# Where does the prefactor of the time-sliced path integral come from? A hole in a Ge nanowire, with numbers

## Question

I want to calculate the propagator of a hole in a germanium nanowire from the time-sliced path integral, keeping the normalisation that the symbol $\mathcal Dx$ hides. My model is one spinless particle on a line,

$$H=\frac{p^2}{2m}+V(x),$$

which stands for a single parabolic hole subband without scattering. Energy is counted from the subband edge into the valence band, so $m$ is positive. The data are:

- an assumed effective mass $m=$ 0.10 $m_e$, where $m_e$ is the electron mass;
- a starting point $x_a=$ 10 nm and an end point $x_b=$ 50 nm;
- a propagation time $T=$ 0.50 ps;
- either $V=0$, or a gate-defined well $V=\tfrac12m\omega^2x^2$ with an assumed level spacing $\hbar\omega=$ 2.0 meV.

My questions:

1. How does the sliced integral follow from $e^{-iHT/\hbar}$, in $d$ dimensions if possible, and what is its measure? Why are there $N$ normalisation factors for $N-1$ integrations?
2. For $V=0$, is the limit $N\to\infty$ needed at all? What are the modulus and phase of the propagator, and how do the units combine for, say, $N=4$?
3. If the free hole starts as a Gaussian packet centred at $x_a$, with zero mean momentum and rms width $\sigma=$ 5.0 nm, what is the probability density at $x_b$ at time $T$?
4. In the well, what does the integral give at finite $N$, and how many slices bring its phase within 0.001 rad of the limit?

## Answer

Each time slice contributes one momentum integral, and each momentum integral produces one normalisation factor. Position integrals sit at the joints between slices. With $N$ slices there are $N-1$ joints, which accounts for the counting. The derivation below fixes the factor, including its phase. All the numbers belong to your model with its assumed $m$ and $\hbar\omega$.

### Conventions

Let $T>0$ and $H_0=p^2/2m$, and let $V$ be real, continuous, independent of time and bounded below. The propagator, or kernel, is defined by

$$K(b,a)=\langle x_b|e^{-iHT/\hbar}|x_a\rangle,\qquad \psi(x_b,T)=\int d^dx_a\,K(b,a)\,\psi(x_a,0).$$

The second relation shows that $K$ has the dimension $(\text{length})^{-d}$. Plane waves are normalised as $\langle x|p\rangle=(2\pi\hbar)^{-d/2}e^{ip\cdot x/\hbar}$, so that $\int d^dx\,|x\rangle\langle x|$ and $\int d^dp\,|p\rangle\langle p|$ both equal the identity.

Square roots are principal values. In particular $\sqrt{i}=e^{i\pi/4}$ and $\sqrt{1/i}=e^{-i\pi/4}$, and a power $n/2$ means the $n$th power of the square root. We need the Gaussian integral

$$\int_{-\infty}^{\infty}dy\,e^{-\alpha y^2+\beta y}=\sqrt{\frac{\pi}{\alpha}}\;e^{\beta^2/4\alpha},\qquad \operatorname{Re}\alpha>0,\tag{1}$$

and its limit for $\beta=0$ and $\alpha\to-i\kappa$, the Fresnel integral

$$\int_{-\infty}^{\infty}dy\,e^{i\kappa y^2}=\sqrt{\frac{i\pi}{\kappa}},\qquad \kappa>0.\tag{2}$$

Oscillatory integrals are defined by replacing $m$ with $m(1+i\eta)$ in the kinetic term and letting $\eta\to0^+$ at fixed $N$. For $\eta>0$ the momentum and position integrals below acquire Gaussian damping and converge absolutely.

### 1. The sliced integral and its measure

**Splitting the evolution.** Put $\varepsilon=T/N$. The group property gives $e^{-iHT/\hbar}=(e^{-i\varepsilon H/\hbar})^N$. Within one slice we separate the potential from the kinetic energy. Comparing the power series in $\varepsilon$ gives

$$e^{-i\varepsilon V/\hbar}e^{-i\varepsilon H_0/\hbar}-e^{-i\varepsilon H/\hbar}=-\frac{\varepsilon^2}{2\hbar^2}[V,H_0]+\dots,$$

so the two operators agree through first order. The statement about the product of all slices is the Trotter product formula. If $H_0$ and $V$ are self-adjoint and their sum is essentially self-adjoint on the intersection of their domains, then

$$e^{-iHT/\hbar}\psi=\lim_{N\to\infty}U_N\psi,\qquad U_N=\left(e^{-i\varepsilon V/\hbar}e^{-i\varepsilon H_0/\hbar}\right)^N,\tag{3}$$

with convergence in norm for every square-integrable $\psi$. By Kato's theorem on Schrödinger operators, a continuous potential that is bounded below meets the condition. Each $U_N$ is a product of unitary operators, so it conserves probability at finite $N$ as well.

**One slice.** Take $d=1$ first, and write $x=x_j-x_{j-1}$ for the step. Inserting momentum states into the kinetic factor gives

$$\langle x_j|e^{-i\varepsilon H_0/\hbar}|x_{j-1}\rangle=\int\frac{dp}{2\pi\hbar}\exp\left(\frac{ipx}{\hbar}-\frac{i\varepsilon p^2}{2m\hbar}\right).$$

This is (1) with $\alpha=i\varepsilon/2m\hbar$ and $\beta=ix/\hbar$; the replacement $m\to m(1+i\eta)$ makes $\operatorname{Re}\alpha$ positive. The exponent is $\beta^2/4\alpha=imx^2/2\hbar\varepsilon$, and the factor in front is $(2\pi\hbar)^{-1}\sqrt{2\pi m\hbar/i\varepsilon}$. The matrix element is therefore $k_\varepsilon(x)$, where for any $t>0$

$$k_t(x)=A_t\exp\left(\frac{imx^2}{2\hbar t}\right),\qquad A_t=\sqrt{\frac{m}{2\pi i\hbar t}}.\tag{4}$$

In $d$ dimensions the momentum integral factorises into $d$ Cartesian integrals, giving $A_\varepsilon^d$. The potential factor stands on the left in (3), so it acts on $\langle x_j|$ and is evaluated at the later point of the slice:

$$\langle x_j|e^{-i\varepsilon V/\hbar}e^{-i\varepsilon H_0/\hbar}|x_{j-1}\rangle=A_\varepsilon^d\exp\left\{\frac{i\varepsilon}{\hbar}\left[\frac{m(x_j-x_{j-1})^2}{2\varepsilon^2}-V(x_j)\right]\right\}.\tag{5}$$

**All slices.** Set $x_0=x_a$ and $x_N=x_b$, and insert position states at the $N-1$ joints of $U_N$. Multiplying $N$ factors (5) gives the kernel $K_N=\langle x_b|U_N|x_a\rangle$, and (3) gives its limit:

$$\boxed{\begin{aligned}K(b,a)&=\lim_{N\to\infty}K_N,\\ K_N&=\left(\frac{m}{2\pi i\hbar\varepsilon}\right)^{Nd/2}\int\prod_{j=1}^{N-1}d^dx_j\;e^{iS_N/\hbar},\\ S_N&=\sum_{j=1}^{N}\varepsilon\left[\frac{m(x_j-x_{j-1})^2}{2\varepsilon^2}-V(x_j)\right].\end{aligned}}\tag{6}$$

The limit has the meaning it has in (3): integrate $K_N$ against an initial wave function, then let $N\to\infty$ in norm. The sum $S_N$ is the action $\int dt\,(\tfrac12m\dot x^2-V)$ with the velocity replaced by a difference quotient.

**The measure.** The symbol $\mathcal Dx$ abbreviates

$$A_\varepsilon^{Nd}\prod_{j=1}^{N-1}d^dx_j,$$

with the limit taken after the integrations. Three properties follow.

- Its dimension is $(\text{length})^{-Nd}\times(\text{length})^{(N-1)d}=(\text{length})^{-d}$. The one factor $A_\varepsilon^d$ without a partner integral supplies the dimension of $K$.
- By (2), $\int dx\,k_\varepsilon(x)=1$. Replacing $A_\varepsilon^d$ with $\gamma A_\varepsilon^d$ for a constant $\gamma$ would multiply $K_N$ by $\gamma^N$, which has no finite nonzero limit unless $\gamma=1$. Both the modulus and the phase of the factor are thus fixed.
- Since $|A_\varepsilon|=\sqrt N\,|A_T|$, the prefactor diverges as $N\to\infty$ in any fixed unit of length. The limit in (6) therefore applies to the product of prefactor and integral.

### 2. The free hole

The momentum integral leading to (4) did not require a short time. With $T$ in place of $\varepsilon$ it gives the free propagator directly, $K_{\rm free}=k_T(x_b-x_a)$. We now do the position integrals in (6) and compare.

For two successive times $t_1$ and $t_2$, completing the square in the intermediate point $y$ gives

$$\frac{(x-y)^2}{t_1}+\frac{(y-z)^2}{t_2}=\frac{(x-z)^2}{t_1+t_2}+\frac{t_1+t_2}{t_1t_2}(y-y_0)^2,\qquad y_0=\frac{t_2x+t_1z}{t_1+t_2}.$$

The integral over $y-y_0$ is (2) with $\kappa=m(t_1+t_2)/2\hbar t_1t_2$. Together with the two prefactors it gives

$$A_{t_1}A_{t_2}\sqrt{\frac{2\pi i\hbar\,t_1t_2}{m(t_1+t_2)}}=A_{t_1+t_2},$$

and hence

$$\int dy\,k_{t_1}(x-y)\,k_{t_2}(y-z)=k_{t_1+t_2}(x-z).\tag{7}$$

Integrating over $x_1$ turns two slices into $k_{2\varepsilon}(x_2-x_a)$. If the first $j-1$ integrations have produced $k_{j\varepsilon}(x_j-x_a)$, then (7) shows that the next produces $k_{(j+1)\varepsilon}(x_{j+1}-x_a)$. After $N-1$ integrations the time is $N\varepsilon=T$. The Cartesian components are independent, so in $d$ dimensions

$$K_N=\left(\frac{m}{2\pi i\hbar T}\right)^{d/2}\exp\left[\frac{im(x_b-x_a)^2}{2\hbar T}\right]=K_{\rm free}\qquad\text{for every }N\ge1.\tag{8}$$

**No limit is needed for $V=0$.** In operator terms, the potential factor in (3) is then the identity, and $U_N=e^{-iH_0T/\hbar}$ at every $N$.

**Numbers for $d=1$.** The assumed mass gives $\hbar/m=$ 1158 nm²/ps. Define the length

$$\ell=\sqrt{\hbar T/m},$$

which is 24.06 nm here. The displacement is $\Delta=x_b-x_a=$ 40 nm. With the free action $S_0=m\Delta^2/2T$, equation (8) gives:

- modulus: $|K_{\rm free}|=1/(\sqrt{2\pi}\,\ell)=$ **0.01658 nm⁻¹**;
- action: $S_0/\hbar=\Delta^2/2\ell^2=$ 1.382;
- phase: $S_0/\hbar-\pi/4=$ **0.597 rad**.

To follow the units, write $A_\varepsilon=e^{-i\pi/4}/\lambda$ with $\lambda=\sqrt{2\pi\hbar\varepsilon/m}$. Dividing (8) by $A_\varepsilon^N$ and using $A_T=A_\varepsilon/\sqrt N$ isolates the bare integral:

$$\int\prod_{j=1}^{N-1}dx_j\,e^{iS_N/\hbar}=\frac{\lambda^{N-1}}{\sqrt N}\,e^{i(N-1)\pi/4}\,e^{iS_0/\hbar}.$$

For $N=4$ we have $\varepsilon=$ 0.125 ps and $\lambda=$ 30.15 nm, and the pieces are:

| Piece | Modulus | Phase |
|---|---|---|
| Prefactor $A_\varepsilon^4$ | $\lambda^{-4}=$ 1.210 × 10⁻⁶ nm⁻⁴ | $-\pi$ |
| Triple integral | $\lambda^3/2=$ 1.371 × 10⁴ nm³ | $3\pi/4+S_0/\hbar$ |
| Product $K_4$ | 0.01658 nm⁻¹ | $S_0/\hbar-\pi/4$ |

The three integrations cancel three of the four inverse lengths and three of the four phases $-\pi/4$.

### 3. From the kernel to a probability density

The quantity $|K|^2$ has the unit nm⁻², whereas a probability density on a line has the unit nm⁻¹. The density is obtained by first applying the kernel to the normalised initial state,

$$\psi(x,0)=(2\pi\sigma^2)^{-1/4}\exp\left[-\frac{(x-x_a)^2}{4\sigma^2}\right].$$

With $y=x-x_a$ and the kernel (8),

$$\psi(x_b,T)=\frac{A_T\,e^{i\Delta^2/2\ell^2}}{(2\pi\sigma^2)^{1/4}}\int dy\,\exp\left[-\left(\frac1{4\sigma^2}-\frac{i}{2\ell^2}\right)y^2-\frac{i\Delta}{\ell^2}\,y\right].$$

This is (1) with $\alpha=1/4\sigma^2-i/2\ell^2$ and $\beta=-i\Delta/\ell^2$. Define

$$\sigma_T^2=\sigma^2+\frac{\ell^4}{4\sigma^2}.$$

Then $|\alpha|=\sigma_T/2\sigma\ell^2$ and $2\operatorname{Re}(\beta^2/4\alpha)=-\Delta^2/2\sigma_T^2$. Using $|A_T|^2=1/2\pi\ell^2$, we find

$$|\psi(x_b,T)|^2=\frac{1}{\sqrt{2\pi}\,\sigma_T}\exp\left(-\frac{\Delta^2}{2\sigma_T^2}\right).$$

This is a Gaussian of unit area in $x_b$, as the unitarity of $U_N$ requires. The packet spreads from 5.0 nm to $\sigma_T=$ 58.1 nm, and the density at $x_b$ is **0.00542 nm⁻¹**. Because of (8), every number of slices gives this same value.

### 4. The hole in the well

Now $V$ and $H_0$ do not commute, and $K_N$ depends on $N$. The action is still quadratic, so we can evaluate (6) in closed form. The data give $\omega=$ 3.039 ps⁻¹ and

$u\equiv\omega T=$ 1.519.

The calculation below assumes $0<u<2$, which this value satisfies. The potential at the two ends is $V_a=$ 0.262 meV and $V_b=$ 6.56 meV.

**The stationary path.** Setting $\partial S_N/\partial x_j=0$ for $j=1,\dots,N-1$ gives

$$x_{j+1}-2x_j+x_{j-1}=-\omega^2\varepsilon^2x_j.\tag{9}$$

Define $\theta$ by $2\cos\theta=2-\omega^2\varepsilon^2$, that is, $\theta=2\arcsin(u/2N)$. Then $\sin j\theta$ and $\cos j\theta$ solve (9), and the solution with the required ends is

$$\bar x_j=\frac{x_a\sin[(N-j)\theta]+x_b\sin j\theta}{\sin N\theta}.$$

Because $(\arcsin v)/v$ increases with $v$, the angle $N\theta$ is largest at $N=1$, where it equals $2\arcsin(u/2)<\pi$. Thus $0<N\theta<\pi$ for all $N$, and the denominator is positive.

**Its action.** Summation by parts gives

$$\sum_{j=1}^N(x_j-x_{j-1})^2=x_N(x_N-x_{N-1})-x_0(x_1-x_0)-\sum_{j=1}^{N-1}x_j(x_{j+1}-2x_j+x_{j-1}).$$

On the stationary path, (9) makes the last sum cancel the potential terms at the interior points. What remains is

$$\bar S_N=\frac{m}{2\varepsilon}\left[x_b(x_b-\bar x_{N-1})+x_a(x_a-\bar x_1)\right]-\varepsilon V_b.$$

The addition theorem for the sine gives

$$\bar x_{N-1}=x_b(\cos\theta-\sin\theta\cot N\theta)+x_a\frac{\sin\theta}{\sin N\theta},$$

and $\bar x_1$ is the same expression with $a$ and $b$ exchanged. The terms containing $1-\cos\theta=\omega^2\varepsilon^2/2$ add up to $\varepsilon(V_a+V_b)/2$. With the abbreviations $\Omega=(\sin\theta)/\varepsilon$ and $\Phi=N\theta$,

$$\bar S_N=\frac{m\Omega}{2\sin\Phi}\left[(x_a^2+x_b^2)\cos\Phi-2x_ax_b\right]-\frac{\varepsilon}{2}(V_b-V_a).\tag{10}$$

**The integral around it.** Put $x_j=\bar x_j+y_j$ with $y_0=y_N=0$. The linear terms vanish by stationarity, leaving

$$S_N=\bar S_N+\frac{m}{2\varepsilon}\sum_{j,k=1}^{N-1}y_jM_{jk}y_k,$$

where $M$ has $2\cos\theta$ on the diagonal, $-1$ on the two neighbouring diagonals and zeros elsewhere. Its eigenvectors have components $\sin(jk\pi/N)$, with eigenvalues

$$\mu_k=2\cos\theta-2\cos\frac{k\pi}{N},\qquad k=1,\dots,N-1.$$

All are positive because $\theta<\pi/N$. An orthogonal change of variables diagonalises $M$ with unit Jacobian, and by (2) each mode contributes

$$\sqrt{\frac{2\pi i\hbar\varepsilon}{m\mu_k}}=\frac{1}{A_\varepsilon\sqrt{\mu_k}}.$$

These $N-1$ modes cancel $N-1$ of the $N$ factors in the measure, so $K_N=A_\varepsilon(\det M)^{-1/2}e^{i\bar S_N/\hbar}$.

Let $D_n$ be the determinant of the $n\times n$ matrix of this form. Expansion along the last row gives $D_n=2\cos\theta\,D_{n-1}-D_{n-2}$, with $D_0=1$ and $D_1=2\cos\theta$. The solution is $D_n=\sin[(n+1)\theta]/\sin\theta$. Hence $\det M=\sin\Phi/\sin\theta$ and

$$K_N=\sqrt{\frac{m\Omega}{2\pi i\hbar\sin\Phi}}\;e^{i\bar S_N/\hbar}.\tag{11}$$

For $\omega\to0$ we have $\det M\to N$ and $\bar S_N\to S_0$, which recovers (8) by a second route.

**The limit.** Expanding the arcsine, and using $\Omega=\omega\sqrt{1-u^2/4N^2}$, gives

$$\Phi=u+\frac{u^3}{24N^2}+O(N^{-4}),\qquad \Omega=\omega\left(1-\frac{u^2}{8N^2}\right)+O(N^{-4}).\tag{12}$$

The last term of (10) vanishes as $1/N$. So (11) converges, uniformly for end points in any bounded interval, to

$$K=\sqrt{\frac{m\omega}{2\pi i\hbar\sin\omega T}}\;e^{iS_{\rm cl}/\hbar},\qquad S_{\rm cl}=\frac{m\omega\left[(x_a^2+x_b^2)\cos\omega T-2x_ax_b\right]}{2\sin\omega T}.\tag{13}$$

Differentiation confirms that (13) obeys the Schrödinger equation in $x_b$ and $T$.

For your data, $m\omega/\hbar=$ 0.002625 nm⁻², the square bracket in (13) is −866.1 nm², and $\sin u=$ 0.9987. Therefore:

- modulus: $|K|=|K_{\rm free}|\sqrt{u/\sin u}=$ **0.02045 nm⁻¹**;
- action: $S_{\rm cl}/\hbar=$ −1.138;
- phase: $S_{\rm cl}/\hbar-\pi/4=$ **-1.924 rad**.

**The error at finite $N$.** The square roots in (11) and (13) both have the phase $-\pi/4$, so the phase error is $\delta_N=(\bar S_N-S_{\rm cl})/\hbar$. Inserting (12) into (10) and (11) gives

$$\frac{|K_N|}{|K|}=1-\frac{c_0}{N^2}+O(N^{-4}),\qquad \delta_N=-\frac{c_1}{N}+\frac{c_2}{N^2}+O(N^{-4}),\tag{14}$$

with

$$c_0=\frac{u^2}{16}+\frac{u^3\cot u}{48},\qquad c_1=\frac{T(V_b-V_a)}{2\hbar},$$

$$c_2=-\frac{u^2}{8}\frac{S_{\rm cl}}{\hbar}-\frac{m\omega u^3}{48\hbar}\,\frac{x_a^2+x_b^2-2x_ax_b\cos u}{\sin^2u}.$$

In $c_0$ and $c_2$, the first term comes from the shift of $\Omega$ and the second from the shift of $\Phi$. All three coefficients are dimensionless: $c_0=$ 0.1480, $c_1=$ 2.3926 and $c_2=$ −0.1616.

The $1/N$ term comes from evaluating $V$ at the later point of each slice. Suppose we use the average $\tfrac12[V(x_j)+V(x_{j-1})]$ in (6) instead. Every interior point keeps its weight, and $S_N$ changes by $+\varepsilon(V_b-V_a)/2$. This constant comes out of the integral and cancels the last term of (10). The symmetric rule thus has the same modulus and the same limit, with the phase error

$$\delta_N^{\rm sym}=\delta_N+\frac{c_1}{N}=\frac{c_2}{N^2}+O(N^{-4}).$$

The closed forms (10) and (11), without expansion, give:

| $N$ | $\Phi$ | $\lvert K_N\rvert$ (nm⁻¹) | $\delta_N$ (rad) | $\delta_N^{\rm sym}$ (rad) |
|---|---|---|---|---|
| 1 | 1.7255 | 0.016582 | -2.4643 | -0.07175 |
| 2 | 1.5584 | 0.019659 | -1.2331 | -0.03683 |
| 4 | 1.5286 | 0.020261 | -0.6080 | -0.00990 |
| 8 | 1.5216 | 0.020405 | -0.3016 | -0.00251 |
| 16 | 1.5198 | 0.020440 | -0.1502 | -0.00063 |
| 32 | 1.5194 | 0.020449 | -0.0749 | -0.00016 |
| $\infty$ | 1.5193 | 0.020452 | 0 | 0 |

**How many slices?** Call the tolerance $\tau=$ 0.001 rad. For the rule written in (6), the leading term of (14) requires $N>c_1/\tau$, which gives **2393 slices**. The closed form confirms that the error crosses the tolerance there: $|\delta_N|$ is 0.0009998 rad at that $N$ and 0.0010003 rad with one slice fewer.

For the symmetric rule the leading term requires $N>\sqrt{|c_2|/\tau}$, which gives **13 slices**. The closed form gives $|\delta_N^{\rm sym}|=$ 0.000954 rad at that $N$ and 0.001120 rad with one slice fewer.

The magnitude of the phase error is plotted for both rules on logarithmic axes, from the closed form (10) with $N$ treated as continuous, at fixed $\hbar\omega=$ 2.0 meV and $T=$ 0.50 ps and with your mass and end points. The later-point rule of (6) falls as $1/N$, whereas the symmetric rule joins its leading term $|c_2|/N^2$ within a few slices. The steeper slope and the smaller coefficient together bring the symmetric rule below the tolerance at 13 slices instead of 2393.

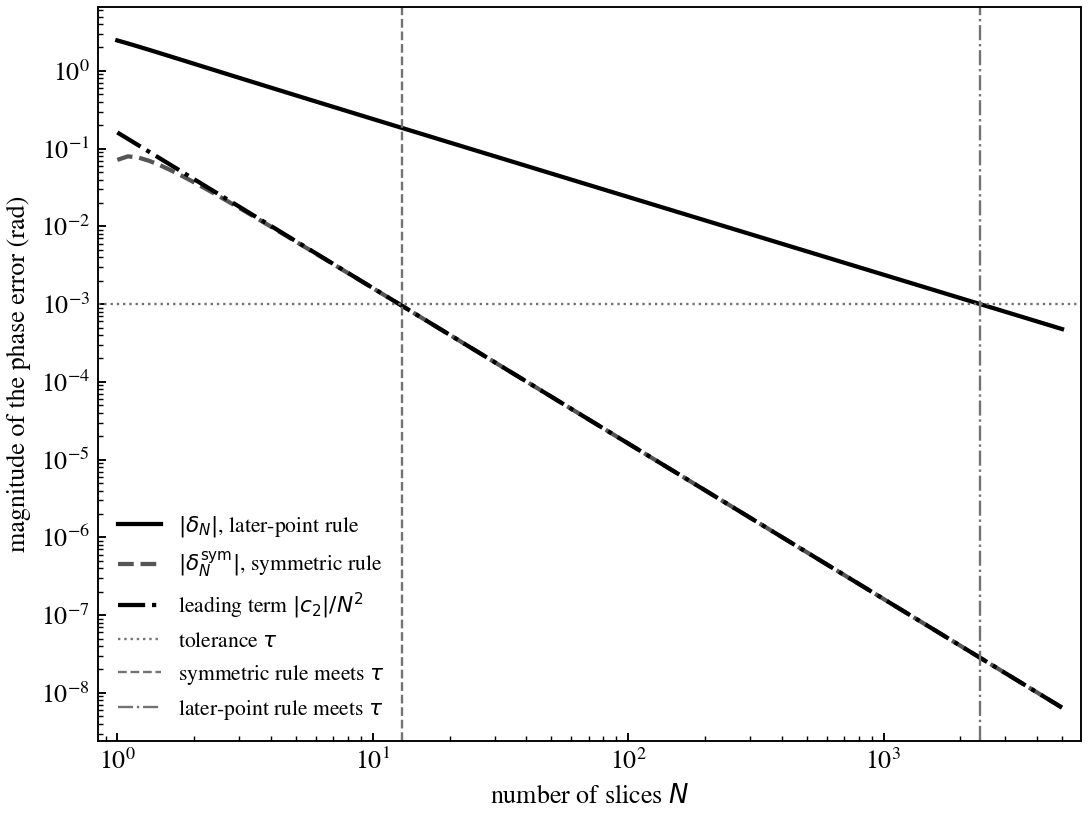

